Dear colleague,

For your gallium ions sent along a ⟨110⟩ axis, the sputtering yield follows from two factors: the fraction $X$ of ions that enter too close to an atomic row to be channelled, and the yield $Y_{\rm random}$ of the same target without channelling. The result is

$$
X=\pi N d\,\sqrt3\,a\,\sqrt{\frac{Z_1Z_2e^2d}{E}},\qquad Y_{\rm crystal}=X\,Y_{\rm random}.
$$

I derive it twice, once from the transverse energy and once from the deflection by a single atom.

## Conventions and the model target

$E$ is the kinetic energy of the ion, $Z_1$ and $Z_2$ are the atomic numbers of ion and target, $N$ is the number of target atoms per volume, and $d$ is the spacing of atoms within a row. Charges are in Gaussian units; in SI, $e^2$ is replaced by $q^2/(4\pi\varepsilon_0)$, with $q$ the elementary charge. I abbreviate $Q=Z_1Z_2e^2$. Angles are in radians and small. The beam is parallel to the rows and normal to the surface, and $Y_{\rm random}$ refers to the same energy and to normal incidence.

The screening length is taken in the Thomas–Fermi form, with Bohr radius $a_{\rm B}$:

$$
a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_{\rm B}}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}}.
$$

Between the ion and one target atom at distance $R$ I use Lindhard's standard potential,

$$
V(R)=Q\left(\frac1R-\frac1{\sqrt{R^2+3a^2}}\right).
$$

The target is a model silicon crystal: atoms with $Z_2=14$ on a diamond lattice of assumed cubic edge $a_c=0.54$ nm. The ions have $Z_1=31$ and $E=30$ keV. The cubic cell holds eight atoms, so $N=8/a_c^3$. Along ⟨110⟩ every atom belongs to a row with spacing $d=a_c/\sqrt2$, here 0.382 nm.

A slab of thickness $d$, cut across the rows, contains one atom of each row. It contains $Nd$ atoms per unit area, so $Nd$ is also the number of rows per unit area.

## First derivation: transverse energy

**The row potential.** Replace the atoms of a row by their average along it. At distance $r$ from the row,

$$
U(r)=\frac1d\int_{-\infty}^{\infty}V\!\left(\sqrt{r^2+z^2}\right)dz
=\frac Qd\ln\!\left(1+\frac{3a^2}{r^2}\right).
$$

For $r^2\gg3a^2$ the logarithm reduces to its first term:

$$
U(r)=\frac K{r^2},\qquad K=\frac{3a^2Q}{d}.
$$

**The critical angle.** The averaged potential does not depend on $z$, so the energy of motion across the row is conserved. An ion that approaches the row at angle $\psi$ has transverse energy $E\psi^2$. It turns back at the distance $r_m$ where $K/r_m^2=E\psi^2$, hence

$$
r_m=\frac1\psi\sqrt{\frac KE}.
$$

The turn extends over a length of order $r_m/\psi$ along the row. Lindhard's low-energy criterion requires this length to be at least one atomic spacing, so that the averaging over atoms makes sense:

$$
\frac{r_m}{\psi}=\frac1{\psi^2}\sqrt{\frac KE}\ \ge\ d .
$$

The largest permitted angle $\psi_2$ therefore satisfies

$$
\psi_2^2=\frac1d\sqrt{\frac KE}=\frac{\sqrt3\,a}{d}\sqrt{\frac{Q}{Ed}} .
$$

With $\psi_1=\sqrt{2Q/(Ed)}$ this is the familiar form $\psi_2=\sqrt{\sqrt3\,a\,\psi_1/(\sqrt2\,d)}$. The corresponding transverse energy is

$$
E_c=E\psi_2^2=\frac{\sqrt{KE}}{d}.
$$

**The distribution over entry points.** An ion of your beam starts with no transverse motion. On entering at distance $r$ from the nearest row it acquires the transverse energy $\varepsilon=K/r^2$. Far from the row this energy would appear as an angle $\sqrt{\varepsilon/E}$, so the ion is blocked when $\varepsilon>E_c$.

The beam covers the surface uniformly. Around each row, the entry points with transverse energy above $\varepsilon$ fill a disc of area $\pi K/\varepsilon$. As long as the discs of different rows do not overlap, the fraction of ions above $\varepsilon$ is $\pi NdK/\varepsilon$, and the fraction per unit transverse energy is

$$
p(\varepsilon)=\frac{\pi NdK}{\varepsilon^2}.
$$

Integration over the blocked energies gives

$$
X=\int_{E_c}^{\infty}p(\varepsilon)\,d\varepsilon=\frac{\pi NdK}{E_c}
=\pi Nd^2\sqrt{\frac KE}.
$$

Inserting $K=3a^2Q/d$,

$$
X=\pi Nd^2\,\sqrt3\,a\sqrt{\frac{Q}{Ed}}
=\pi Nd\,\sqrt3\,a\sqrt{\frac{Qd}{E}} .
$$

**The yield.** Let $M$ ions arrive. Of these, $XM$ are blocked, and each is taken to eject on average $Y_{\rm random}$ atoms. The other $(1-X)M$ ions are taken to start no cascade near the surface and to eject none. The number of ejected atoms is $XMY_{\rm random}$; division by $M$ gives $Y_{\rm crystal}=XY_{\rm random}$.

## Second derivation: one atom at a time

This route needs neither an averaged row nor a conserved transverse energy. It follows the ion past the first atom of the row and asks where it is when it reaches the second.

**The deflection.** For $R^2\gg3a^2$, expansion of the atomic potential gives

$$
V(R)=\frac{3a^2Q}{2R^3}.
$$

The ion passes at distance $r$ with speed $v$ and momentum $p$, along a path that is nearly straight during the encounter. With $R^2=r^2+z^2$, the force away from the row is

$$
-\frac{\partial V}{\partial r}=\frac{9a^2Q\,r}{2R^5}.
$$

The transverse momentum gained is the time integral of this force. With $dt=dz/v$,

$$
\Delta p=\frac{9a^2Q\,r}{2v}\int_{-\infty}^{\infty}\frac{dz}{(r^2+z^2)^{5/2}}
=\frac{9a^2Q\,r}{2v}\cdot\frac{4}{3r^4}
=\frac{6a^2Q}{v\,r^3}.
$$

Since $pv=2E$, the deflection angle is

$$
\theta(r)=\frac{\Delta p}{p}=\frac{3a^2Q}{E\,r^3}.
$$

**The blocking distance.** On the way to the next atom the ion moves outward by $d\,\theta(r)$. A row steers an ion gradually when this step is smaller than the distance $r$ itself. I count the ion as blocked when the step is larger than $r$. The ratio of the two is

$$
\frac{d\,\theta(r)}{r}=\frac{3a^2Qd}{E\,r^4},
$$

which falls as $r$ grows. The blocked ions are therefore those inside a disc of radius $r_c$, where the ratio equals one:

$$
r_c^4=\frac{3a^2Qd}{E},\qquad r_c^2=\sqrt3\,a\sqrt{\frac{Qd}{E}} .
$$

**The count of encounters.** Each atom presents the blocking cross-section $\sigma=\pi r_c^2$. In the first slab of thickness $d$, an ion has on average $Nd\,\sigma$ blocking encounters. When the discs do not overlap, an ion can have at most one of them, so this average is also the probability of being blocked:

$$
X=Nd\,\pi r_c^2=\pi Nd\,\sqrt3\,a\sqrt{\frac{Qd}{E}} .
$$

An ion that passes outside its disc is pushed away from the row, and meets the second atom at a larger distance than the first.

**The yield.** Let $F$ be the energy that an ion deposits in atomic recoils per unit depth at the surface, averaged over the beam. In a linear cascade the yield is $Y=\Lambda F$, where $\Lambda$ depends on the target and its surface. Take $F_{\rm random}$ as the mean deposit of a blocked ion and zero for a channelled one. Then $F_{\rm crystal}=XF_{\rm random}$, and with the same $\Lambda$ for both targets $Y_{\rm crystal}=XY_{\rm random}$.

## Numbers for your beam

The model gives a screening length of 0.0118 nm and a blocking radius $r_c$ of 0.0428 nm. The critical angle is $\psi_2=r_c/d$, or 6.42 degrees, and the critical transverse energy is 376 eV. The nonchannelled fraction is

$$
X=0.111.
$$

With an assumed random yield of 2.5 atoms per ion, the crystal yield is 0.278 atoms per ion.

The discs must be disjoint. Seen along ⟨110⟩, the closest rows of the diamond lattice are $a_c/4$ apart, here 0.135 nm. The diameter $2r_c$ is 0.0855 nm, which is smaller, so the areas add.

The formula also tells you what to vary. At fixed axis $X\propto E^{-1/2}$. At fixed energy $X\propto d^{3/2}$. Along ⟨100⟩ the row spacing is $a_c$, larger than along ⟨110⟩ by $\sqrt2$, so

$$
\frac{X_{100}}{X_{110}}=2^{3/4}.
$$

This ratio contains neither the screening length nor the energy. For the model crystal:

| Ion energy (keV) | $X$ along ⟨110⟩ | $X$ along ⟨100⟩ |
|---|---|---|
| 10 | 0.193 | 0.324 |
| 30 | 0.111 | 0.187 |

The discs are disjoint in all four cases. If you measure the yields of a (110) and a (100) surface at normal incidence, and both have the same $Y_{\rm random}$, their ratio tests the model without a value for $Y_{\rm random}$.

## What each route assumes

**Both routes** take a static lattice with a perfect surface, a parallel beam, small angles, and no energy loss while the ion is being steered. Both let the nearest row act alone. At the point of the disc edge that faces the closest neighbouring row, the neighbour's potential is $[r_c/(a_c/4-r_c)]^2$ times the one retained. This is 0.215 for your beam, so the circular disc is an approximation there.

Both also set the yield of channelled ions to zero. If a channelled ion ejected a share $\eta$ of the random yield, the same count of ions would give

$$
\frac{Y_{\rm crystal}}{Y_{\rm random}}=X+(1-X)\,\eta .
$$

The yield would be twice the predicted one at $\eta=X/(1-X)$, here 0.125. A measured ratio above $X$ may therefore come from channelled ions as well as from a larger disc.

**The first route** assumes that the row can be averaged along its length, that transverse energy is conserved in the averaged potential, and that this description ends when the turn becomes as short as one spacing. Its yield step assumes a mean number of ejected atoms for each class of ion.

**The second route** assumes a nearly straight path past each atom, and that gradual steering ends when one deflection carries the ion outward by its own distance from the row. Its yield step assumes proportionality between yield and deposited energy.

The two limits of steering are separate choices, and their agreement depends on the inverse-square tail. For a row potential $U=K_s/r^s$, the first criterion gives

$$
r_c^{\,s+2}=\frac{K_sd^2}{E}.
$$

The deflection by one atom is $\theta=-(d/2E)\,dU/dr$, so the second criterion gives

$$
r_c^{\,s+2}=\frac s2\,\frac{K_sd^2}{E}.
$$

The two coincide at $s=2$.

The full logarithm shows what the tail costs. Write $u=r_c^2/(3a^2)$ and $G=Qd/(3a^2E)$. The tail gives $u=\sqrt G$ on both routes, here 4.35. With the full potential, the first criterion becomes

$$
u=G\ln\!\left(1+\frac1u\right),
$$

and the second becomes

$$
u(u+1)=G .
$$

Their solutions give $X=0.105$ and $X=0.0993$, against $0.111$ from the tail. Both are lower.

The inverse-square tail gives a larger $X$ than the full potential with either criterion at every energy plotted, and the relative gap widens as the energy rises. The curves show $X$ against $E$ for gallium ions along ⟨110⟩ in the model silicon crystal, with $a_c=0.54$ nm held fixed. On the logarithmic axes the tail is a straight line, and the two full-potential curves fall more steeply.

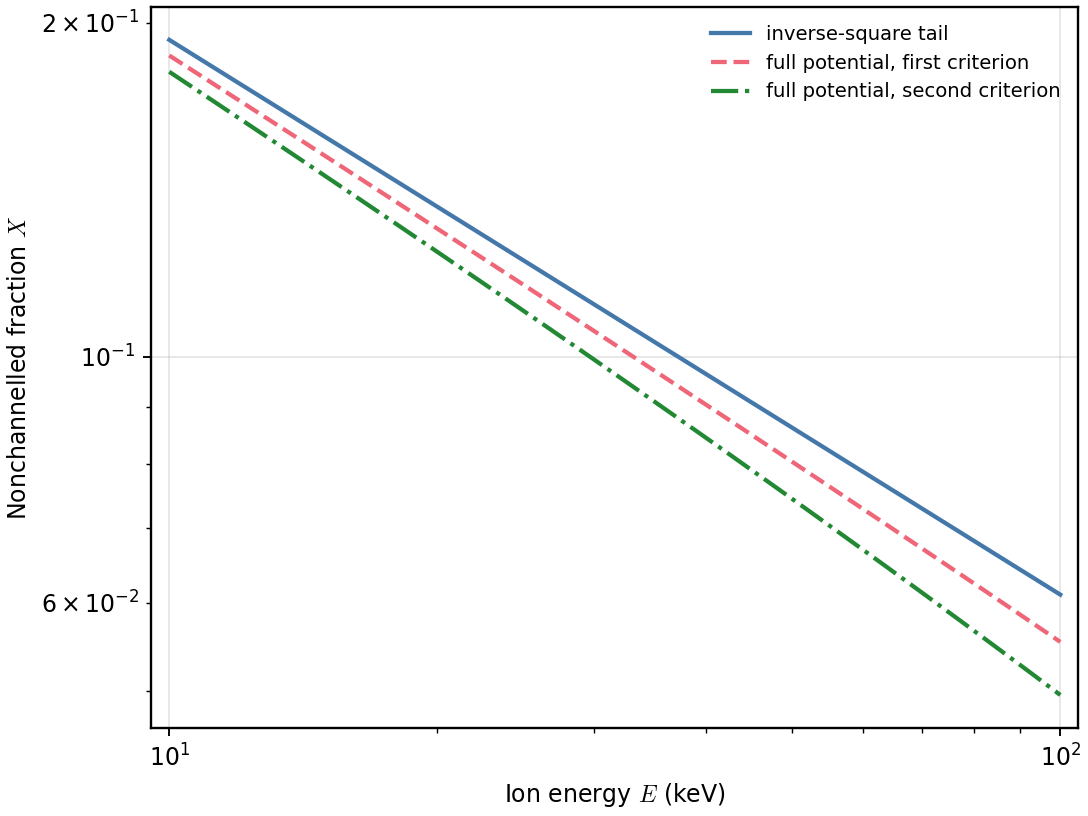

